# Fluid density from the resonance of an immersed cantilever

A thin cantilever vibrating in a liquid moves liquid as well as metal. The added inertia lowers its resonance frequency, and the shift gives the liquid's density. For a long, thin, uniform cantilever in an inviscid liquid,

$$\left(\frac{f_\text{vac}}{f_\text{fl}}\right)^2 = 1+\frac{\pi\rho_f b}{4\rho_c h}.$$

Here $f_\text{vac}$ and $f_\text{fl}$ are the frequencies of the same low flexural mode in vacuum and in the liquid, $\rho_f$ and $\rho_c$ are the densities of liquid and cantilever, $b$ is the width and $h$ the thickness.

## Setup and conventions

The cantilever lies along $x$, from the clamp at $x=0$ to the free end at $x=L$. Its width runs along $y$ from $-a$ to $a$, with $a=b/2$, and it deflects by $w(x,t)$ along $z$. Its mass per length is $\mu=\rho_c b h$ and its bending stiffness is $D$, both uniform.

The liquid is incompressible, inviscid, unbounded and at rest far away. Its velocity is $\mathbf u=\nabla\varphi$. The deflection is small, so terms beyond first order in the motion are dropped from the equations of motion. The mode shape varies along $x$ over lengths much greater than $b$, so each slice of liquid at fixed $x$ is treated as a two-dimensional flow:

$$\varphi_{yy}+\varphi_{zz}=0.$$

For this flow the cross-section is a strip of zero thickness, since $h\ll b$. It moves along $+z$ with velocity $V=\partial w/\partial t$.

## Derivation 1: vortex sheet, pressure and force balance

**Find the sheet.** The strip acts on the liquid as a vortex sheet. Let $g(y)=u_y(y,0^+)-u_y(y,0^-)$ be the jump in tangential velocity. Adding the velocities induced by all sheet elements, and requiring the liquid to follow the strip, gives

$$\frac{1}{2\pi}\,\mathrm{PV}\!\int_{-a}^{a}\frac{g(s)}{s-y}\,ds=V,\qquad |y|<a,$$

where PV denotes the principal value. Try

$$g(s)=\frac{2Vs}{\sqrt{a^2-s^2}}.$$

With $s=a\cos\theta'$ and $y=a\cos\theta$, the left side becomes

$$\frac{V}{\pi}\,\mathrm{PV}\!\int_0^\pi\frac{\cos\theta'}{\cos\theta'-\cos\theta}\,d\theta'
=\frac{V}{\pi}\left[\pi+\cos\theta\;\mathrm{PV}\!\int_0^\pi\frac{d\theta'}{\cos\theta'-\cos\theta}\right].$$

The remaining integrand has the antiderivative

$$\frac{1}{\sin\theta}\ln\left|\frac{\sin\frac{\theta'+\theta}{2}}{\sin\frac{\theta'-\theta}{2}}\right|.$$

This vanishes at $\theta'=0$ and at $\theta'=\pi$. Its values on the two sides of $\theta'=\theta$ cancel in the principal value. The integral is therefore zero, and the left side equals $V$, as required.

The trial sheet is odd in $s$, so its total circulation is zero, as it must be for a flow started from rest. A potential flow with zero circulation, finite kinetic energy and prescribed normal velocity on the strip is unique, so this is the required flow.

**Find the force.** The jump in potential across the strip, $\Delta\varphi=\varphi(y,0^+)-\varphi(y,0^-)$, is zero at the edge $y=-a$. Integrating $g$ from there gives

$$\Delta\varphi(y)=\int_{-a}^{y}g(s)\,ds=-2V\sqrt{a^2-y^2}.$$

To first order in the motion, Bernoulli's equation gives the pressure in excess of hydrostatic pressure as $p=-\rho_f\,\partial\varphi/\partial t$. The force per length on the strip along $+z$ is

$$F=\int_{-a}^{a}\left[p(y,0^-)-p(y,0^+)\right]dy
=\rho_f\int_{-a}^{a}\frac{\partial\Delta\varphi}{\partial t}\,dy
=-\pi\rho_f a^2\,\frac{\partial^2 w}{\partial t^2}.$$

The liquid therefore acts as an added mass per length

$$M=\pi\rho_f a^2=\frac{\pi}{4}\rho_f b^2.$$

**Find the frequency.** Newton's law for a bending beam, $D\,\partial^4w/\partial x^4+\mu\,\partial^2w/\partial t^2=F$, becomes

$$D\frac{\partial^4 w}{\partial x^4}+(\mu+M)\frac{\partial^2 w}{\partial t^2}=0.$$

For $w=W(x)\cos\omega t$ this reads $W''''=\beta^4W$, with $\beta^4=(\mu+M)\omega^2/D$. The clamped end requires $W=W'=0$, and the free end requires $W''=W'''=0$. These conditions fix the allowed $\beta_n$ without reference to the liquid. For a given mode, $(\mu+M)\omega^2$ thus has the same value in liquid as in vacuum, where $M=0$:

$$\left(\frac{f_\text{vac}}{f_\text{fl}}\right)^2=\frac{\mu+M}{\mu}=1+\frac{\pi\rho_f b}{4\rho_c h}.$$

## Derivation 2: elliptic coordinates, kinetic energy and Hamilton's principle

This route uses neither the pressure nor the beam's differential equation.

**Find the flow.** Introduce elliptic coordinates in the cross-section:

$$y=a\cosh\xi\cos\eta,\qquad z=a\sinh\xi\sin\eta,\qquad \xi\ge0,\quad 0\le\eta<2\pi.$$

The strip is the line $\xi=0$. The map is conformal, so Laplace's equation becomes $\varphi_{\xi\xi}+\varphi_{\eta\eta}=0$. On the strip $\partial y/\partial\xi=0$ and $\partial z/\partial\xi=a\sin\eta$, so the condition $\partial\varphi/\partial z=V$ becomes

$$\left.\frac{\partial\varphi}{\partial\xi}\right|_{\xi=0}=Va\sin\eta.$$

The single-valued solution that decays far away is

$$\varphi=-Va\,e^{-\xi}\sin\eta.$$

**Find the energy.** The integral of $|\nabla\varphi|^2$ over an area keeps its form under a conformal map. The liquid's kinetic energy per length is therefore

$$T_f=\frac{\rho_f}{2}\int_0^\infty\!\!\int_0^{2\pi}\left(\varphi_\xi^2+\varphi_\eta^2\right)d\eta\,d\xi
=\frac{\rho_f}{2}V^2a^2\cdot2\pi\int_0^\infty e^{-2\xi}\,d\xi
=\frac12\left(\pi\rho_f a^2\right)V^2.$$

The coefficient of $V^2/2$ is the liquid's effective mass per length, $M=\pi\rho_f b^2/4$.

**Find the frequency.** Insert $w=W(x)\cos\omega t$ into the kinetic energy minus the bending energy, and average over one period:

$$\overline{T-U}=\frac14\left[\omega^2(\mu+M)\int_0^L W^2\,dx-D\int_0^L W''^2\,dx\right].$$

Hamilton's principle requires this to be stationary for all small changes of $W$ that respect the clamp. A change proportional to $W$ itself shows that the bracket is zero. Hence $\omega^2$ is a stationary value of the Rayleigh quotient

$$\mathcal R[W]=\frac{D\int_0^L W''^2\,dx}{(\mu+M)\int_0^L W^2\,dx}.$$

For every trial shape $W$, immersion divides $\mathcal R$ by the same constant, $1+M/\mu$. The stationary shapes stay the same, and each $\omega^2$ is divided by that constant. This gives

$$\left(\frac{f_\text{vac}}{f_\text{fl}}\right)^2=1+\frac{M}{\mu}=1+\frac{\pi\rho_f b}{4\rho_c h}.$$

## Reading the density

Solving for the liquid's density gives

$$\rho_f=G\left[\left(\frac{f_\text{vac}}{f_\text{fl}}\right)^2-1\right],\qquad G=\frac{4\rho_c h}{\pi b}.$$

The stiffness and length have cancelled, but the cantilever's density and its ratio $h/b$ must be known. Alternatively, $f_\text{vac}$ and one reading in a liquid of known density determine $G$.

Consider a model metal cantilever in a model oil. The cantilever has length 4000 µm, width 400 µm, thickness 20 µm and an assumed density of 9000 kg/m³. The given first-mode readings are 950 Hz in vacuum and 583 Hz in the oil.

| Quantity | Model value |
|---|---|
| Calibration factor $G$ | 573 kg/m³ |
| Inertia ratio $M/\mu$ | 1.66 |
| Oil density $\rho_f$ | 948 kg/m³ |

The oil contributes more inertia than the metal. Differentiation gives the sensitivity to the liquid reading:

$$\frac{\partial\rho_f}{\partial f_\text{fl}}=-\frac{2G f_\text{vac}^2}{f_\text{fl}^3}.$$

To first order, reading $f_\text{fl}$ too high by 1 Hz lowers the inferred density by 5.22 kg/m³. A relative error in $G$ produces the same relative error in $\rho_f$.

How well does the first-order estimate hold for larger errors in the liquid reading? The plot compares it with the full formula for the inferred density, with $f_\text{vac}=$ 950 Hz and $G=$ 573 kg/m³ held fixed. The straight line touches the curve at the model reading and lies below it on both sides, so it overstates the drop in density for a reading that is too high and understates the rise for one that is too low.

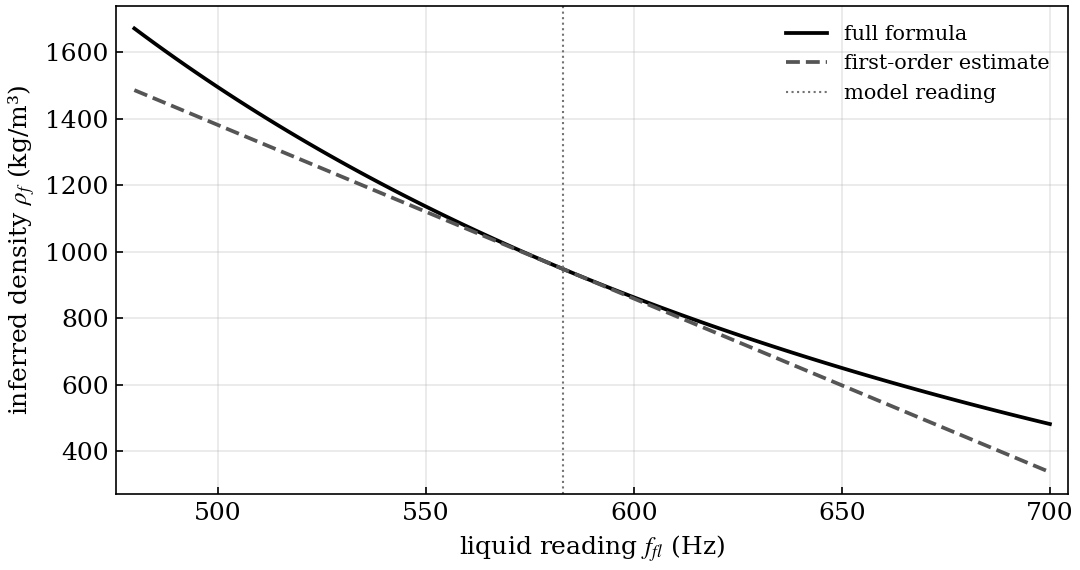

## What each route assumes

**Both routes** assume the following:

- The cantilever is uniform, linearly elastic and undamped, with an ideal clamp.
- The liquid is incompressible, inviscid and unbounded.
- The vibration amplitude is small.
- The section is thin, $h\ll b$. In the model, $h/b=$ 0.0500.
- The flow is two-dimensional in each slice, which requires $\beta_n b\ll1$ and restricts the result to low modes. The clamped-free condition $\cos\beta_nL\cosh\beta_nL=-1$ gives $\beta_1b=$ 0.188 for the first mode of the model.

**Derivation 1** also uses zero circulation, the linearised Bernoulli equation and a local force balance on the beam. It yields the pressure load at each point across the width.

**Derivation 2** also uses a single-valued potential that decays far away, and Hamilton's principle for the combined energy of beam and liquid. It needs the total kinetic energy of each slice, without the distribution of pressure.

The inviscid premise can be expressed as a length ratio. Beside a plane wall oscillating in its own plane at angular frequency $\omega$, the velocity in a liquid of kinematic viscosity $\nu$ obeys $\partial u/\partial t=\nu\,\partial^2u/\partial z^2$. It decays over the length $\delta=\sqrt{2\nu/\omega}$. With an assumed $\nu=$ 1 mm²/s, the model has $\delta=$ 23.4 µm at the liquid reading, or $\delta/b=$ 0.0584. Both derivations take the limit $\delta/b\to0$.